\section*{Question}

\textbf{How does the mobility shift of a [110] n-channel transistor depend on its position around a copper via?}

A long copper via of radius $a=2.5\,\mu\mathrm{m}$ stands normal to a (001) wafer and ends flush with its surface. An n-channel transistor with its current along [110] lies in the surface at $r=5\,\mu\mathrm{m}$ from the via axis. My piezoresistive coefficients refer to the cube axes, while the via stress has radial and hoop components. How do I combine the two? The data are:

\begin{itemize}
\item Copper has the compiled values $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa (room temperature, listed by Blaschke), and $\alpha_{\mathrm{Cu}}=16.5$ ppm/K (293 K, Kaye and Laby).
\item The wafer is a model of n-type silicon with the assumed parameters $\alpha_w=3$ ppm/K, $\pi_{11}=-1.0\ \mathrm{GPa}^{-1}$, $\pi_{12}=0.5\ \mathrm{GPa}^{-1}$ and $\pi_{44}=-0.15\ \mathrm{GPa}^{-1}$.
\item Via and wafer are assumed firmly bonded, linearly elastic and elastically isotropic. Both are given the same moduli, those of the Hill average for copper.
\item The temperature differs from that of the stress-free state by an assumed $\Delta T=-200$ K, and both expansion coefficients are taken as constant.
\end{itemize}

I would like to find (a) the stress in the surface, (b) the mobility shift for any channel direction and device position, (c) its values for my transistor, and (d) the distance beyond which the shift stays within $1\,\%$, compared with that for a [100] channel.

\section*{Answer}

Take $x,y,z$ along [100], [010], [001], and count tension as positive. The angle $\beta$ locates the device as seen from the via axis, and the angle $\phi$ gives the direction of its current. Both run from [100] toward [010].

The wafer fills the half-space $z<0$, its surface is free of traction, and the via is isolated and semi-infinite. The channel is treated as a point of the surface that does not disturb the stress. Its carrier density is fixed, and its resistivity is isotropic without stress and responds linearly to stress with cubic symmetry. All numerical results belong to this model.

\subsection*{(a) Stress in the surface}

Measure the strains $e_{ij}$ from the state of the freely expanded wafer. The copper then carries the misfit strain
\begin{equation}
\varepsilon=(\alpha_{\mathrm{Cu}}-\alpha_w)\,\Delta T ,
\end{equation}
and Hooke's law inside the via reads
\begin{equation}
\sigma_{ij}=\lambda e_{kk}\delta_{ij}+2Ge_{ij}-3K\varepsilon\,\delta_{ij}.
\end{equation}
Outside, the last term is absent. Here $K$ is the bulk modulus, $G$ the shear modulus and $\lambda=K-2G/3$. Young's modulus is $E$ and Poisson's ratio is $\nu$.

First consider an infinite cylinder in an infinite solid, for which $e_{zz}=0$. Equilibrium requires the radial displacement to obey $u''+u'/r-u/r^2=0$. The continuous solution that is regular on the axis and decays far away is $u=Ar$ inside and $u=Aa^2/r$ outside. Continuity of the radial stress at $r=a$ gives
\begin{equation}
2(\lambda+G)A-3K\varepsilon=-2GA
\quad\Longrightarrow\quad
A=\frac{1+\nu}{2(1-\nu)}\,\varepsilon .
\end{equation}
The axial stress is zero outside, where there is no dilatation, and equals $2\lambda A-3K\varepsilon=-4GA$ inside. No shear acts on the plane $z=0$.

To make that plane a free surface, superpose an outward traction $p=4GA$ on the disc $r<a$. By Boussinesq's solution, an outward normal point force $P$ on a half-space moves a surface point at distance $d$ radially away from the force by $(1-2\nu)P/(4\pi Gd)$. This has the form of a two-dimensional Coulomb field. By Gauss's theorem, the uniformly loaded disc therefore produces at $r>a$ the same radial displacement as a force $P=\pi a^2p$ at its centre, namely $(1-2\nu)Aa^2/r$. The total radial displacement of the surface is
\begin{equation}
u_s=2(1-\nu)A\,\frac{a^2}{r}=(1+\nu)\,\varepsilon\,\frac{a^2}{r},\qquad r>a .
\end{equation}
The surface strains are $e_r=du_s/dr$ and $e_\theta=u_s/r=-e_r$. With $\sigma_{zz}=0$, Hooke's law gives $\sigma_r=E(e_r+\nu e_\theta)/(1-\nu^2)$, and likewise for $\sigma_\theta$ with the indices exchanged. Hence
\begin{equation}\label{eq:stress}
\sigma_r=-\sigma_\theta=-S_s\left(\frac{a}{r}\right)^2,\qquad S_s=E\varepsilon .
\end{equation}

The Hill shear modulus is the mean of the Voigt and Reuss values, so the moduli are
\begin{align}
K&=\frac{C_{11}+2C_{12}}{3}=137\ \mathrm{GPa},\\
G_V&=\frac{C_{11}-C_{12}+3C_{44}}{5}=54.8\ \mathrm{GPa},\\
G_R&=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}=40.1\ \mathrm{GPa},\\
G&=\frac{G_V+G_R}{2}=47.5\ \mathrm{GPa},\\
E&=\frac{9KG}{3K+G}=127.7\ \mathrm{GPa}.
\end{align}
The misfit and the stress amplitude follow:
\begin{align}
\varepsilon&=(13.5\ \mathrm{ppm/K})(-200\ \mathrm{K})=-0.270\,\%,\\
S_s&=(127.7\ \mathrm{GPa})(-0.270\,\%)=-345\ \mathrm{MPa}.
\end{align}
Write $s=S_s(a/r)^2$. At the transistor $s=-86.2$ MPa, so the cooled via puts the surface in radial tension and hoop compression.

\subsection*{(b) The angular law}

The radial unit vector at the device is $(\cos\beta,\sin\beta)$. Rotating the stress \eqref{eq:stress} to the cube axes gives
\begin{align}
\sigma_{xx}&=\sigma_r\cos^2\beta+\sigma_\theta\sin^2\beta=-s\cos2\beta,\\
\sigma_{yy}&=\sigma_r\sin^2\beta+\sigma_\theta\cos^2\beta=s\cos2\beta,\\
\sigma_{xy}&=(\sigma_r-\sigma_\theta)\sin\beta\cos\beta=-s\sin2\beta .
\end{align}
Let $D_{ij}=\Delta\rho_{ij}/\rho$ be the relative change of the resistivity tensor, and adopt the convention $D_{xy}=\pi_{44}\sigma_{xy}$ for the shear coefficient. For a cubic crystal with $\sigma_{zz}=0$,
\begin{align}
D_{xx}&=\pi_{11}\sigma_{xx}+\pi_{12}\sigma_{yy}=-s(\pi_{11}-\pi_{12})\cos2\beta,\\
D_{yy}&=\pi_{12}\sigma_{xx}+\pi_{11}\sigma_{yy}=-D_{xx},\\
D_{xy}&=-s\,\pi_{44}\sin2\beta .
\end{align}
The channel confines the current to the direction $(\cos\phi,\sin\phi)$, and its voltage drop measures the field along the same direction. Its resistivity therefore changes by
\begin{equation}
\frac{\Delta\rho}{\rho}=D_{xx}\cos^2\phi+D_{yy}\sin^2\phi+2D_{xy}\sin\phi\cos\phi .
\end{equation}
Since $D_{yy}=-D_{xx}$, this equals $D_{xx}\cos2\phi+D_{xy}\sin2\phi$, or
\begin{equation}\label{eq:law}
\boxed{\frac{\Delta\rho}{\rho}=-S_s\left(\frac{a}{r}\right)^2\Big[(\pi_{11}-\pi_{12})\cos2\phi\cos2\beta+\pi_{44}\sin2\phi\sin2\beta\Big]}
\end{equation}
At fixed carrier density the mobility $\mu$ is proportional to $1/\rho$. Thus $\Delta\mu/\mu=(1+\Delta\rho/\rho)^{-1}-1$, and to first order in the stress
\begin{equation}
\frac{\Delta\mu}{\mu}=-\frac{\Delta\rho}{\rho}.
\end{equation}
All mobility shifts below are these first-order values.

\subsection*{(c) The [110] channel}

For $\phi=\pi/4$ the term with $\pi_{11}-\pi_{12}$ drops out of \eqref{eq:law}, leaving
\begin{equation}\label{eq:110}
\frac{\Delta\mu}{\mu}=S_s\left(\frac{a}{r}\right)^2\pi_{44}\sin2\beta .
\end{equation}
At $r=5\,\mu\mathrm{m}$ the amplitude is
\begin{equation}
s\,\pi_{44}=(-0.0862\ \mathrm{GPa})(-0.15\ \mathrm{GPa}^{-1})=1.29\,\% .
\end{equation}
Moving the device around the via, with its channel kept along [110], gives:

\begin{center}
\begin{tabular}{cccc}
$\beta$ & direction from the via & $\sigma_{xy}$ (MPa) & $\Delta\mu/\mu$ (\%)\\
\hline
$0$ & $[100]$ & $0$ & $0$\\
$\pi/4$ & $[110]$ & $86.2$ & $1.29$\\
$\pi/2$ & $[010]$ & $0$ & $0$\\
$3\pi/4$ & $[\bar{1}10]$ & $-86.2$ & $-1.29$
\end{tabular}
\end{center}

The pattern repeats with period $\pi$. At $\beta=\pi/4$ the current is radial, with tension along the channel and compression across it, and the mobility rises. At $\beta=3\pi/4$ the two stresses change places and the mobility falls by the same amount. On the cube axes the shear $\sigma_{xy}$ vanishes, and the shift vanishes with it.

\subsection*{(d) Keep-out distance}

With the tolerance $\eta=1\,\%$, equation \eqref{eq:110} gives $|\Delta\mu/\mu|\le\eta$ at those points outside the via for which
\begin{equation}
r\ge r_K(\beta)=a\sqrt{\frac{|S_s\pi_{44}\sin2\beta|}{\eta}} .
\end{equation}
The excluded region has four lobes, which point along the in-plane $\langle110\rangle$ directions. Their tips lie at
\begin{equation}
r_K^{\max}=(2.5\,\mu\mathrm{m})\sqrt{\frac{ 5.17\,\% }{ 1\,\% }}=5.69\,\mu\mathrm{m}
\end{equation}
from the axis, or $3.19\,\mu\mathrm{m}$ from the edge of the via. Your transistor is closer than this. It exceeds the tolerance when its position lies within an angle
\begin{equation}
\delta=\frac12\arccos\frac{\eta}{|s\,\pi_{44}|}=19.7^\circ
\end{equation}
of one of those four directions, and meets it elsewhere on its circle.

For a general channel direction, the bracket in \eqref{eq:law} is a sinusoid in $2\beta$ with amplitude
\begin{equation}
\Pi(\phi)=\sqrt{(\pi_{11}-\pi_{12})^2\cos^22\phi+\pi_{44}^2\sin^22\phi},
\end{equation}
so the lobes reach out to $a\sqrt{|S_s|\Pi(\phi)/\eta}$. A [100] channel has $\Pi=|\pi_{11}-\pi_{12}|=1.50\ \mathrm{GPa}^{-1}$, and its lobes point along the cube axes. Its largest shift at $r=5\,\mu\mathrm{m}$ has magnitude $12.9\,\%$, and its lobes reach $18.0\,\mu\mathrm{m}$, which is $3.16$ times as far as for the [110] channel.

The comparison of the two keep-out distances is shown in the plot, which gives the largest shift around the via, $|S_s|\Pi(\phi)(a/r)^2$, against $r$ for $a=2.5\,\mu\mathrm{m}$ and $\Delta T=-200$ K. Both shifts fall as $1/r^2$, so they form parallel lines on the logarithmic axes, and they cross the tolerance $\eta=1\,\%$ at $5.69\,\mu\mathrm{m}$ for the [110] channel and at $18.0\,\mu\mathrm{m}$ for the [100] channel. Your transistor, marked at $r=5\,\mu\mathrm{m}$ and $\beta=\pi/4$, lies just above the tolerance.

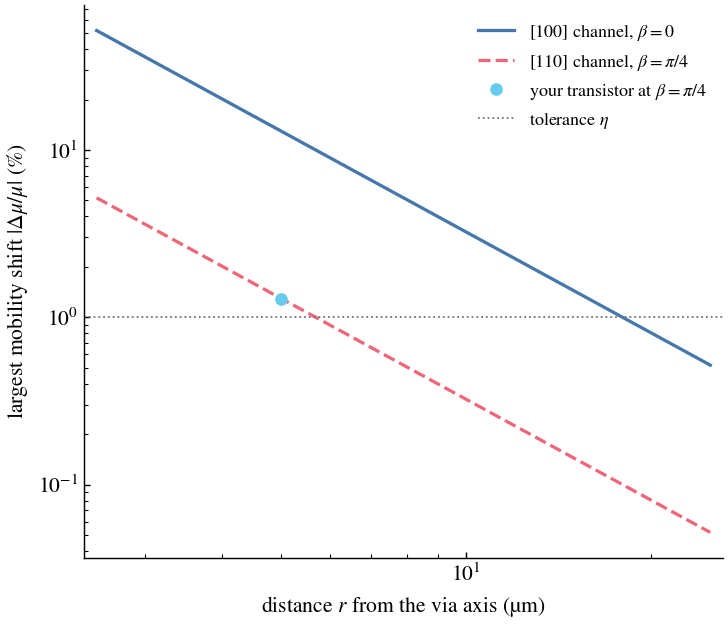

Finally, $\Pi^2$ is a weighted mean of $(\pi_{11}-\pi_{12})^2$ and $\pi_{44}^2$. The assumed coefficients satisfy $|\pi_{44}|<|\pi_{11}-\pi_{12}|$, so $\Pi$ is least where $\cos2\phi=0$. In this model a $\langle110\rangle$ channel therefore has the smallest keep-out radius of all in-plane channel directions, $5.69\,\mu\mathrm{m}$.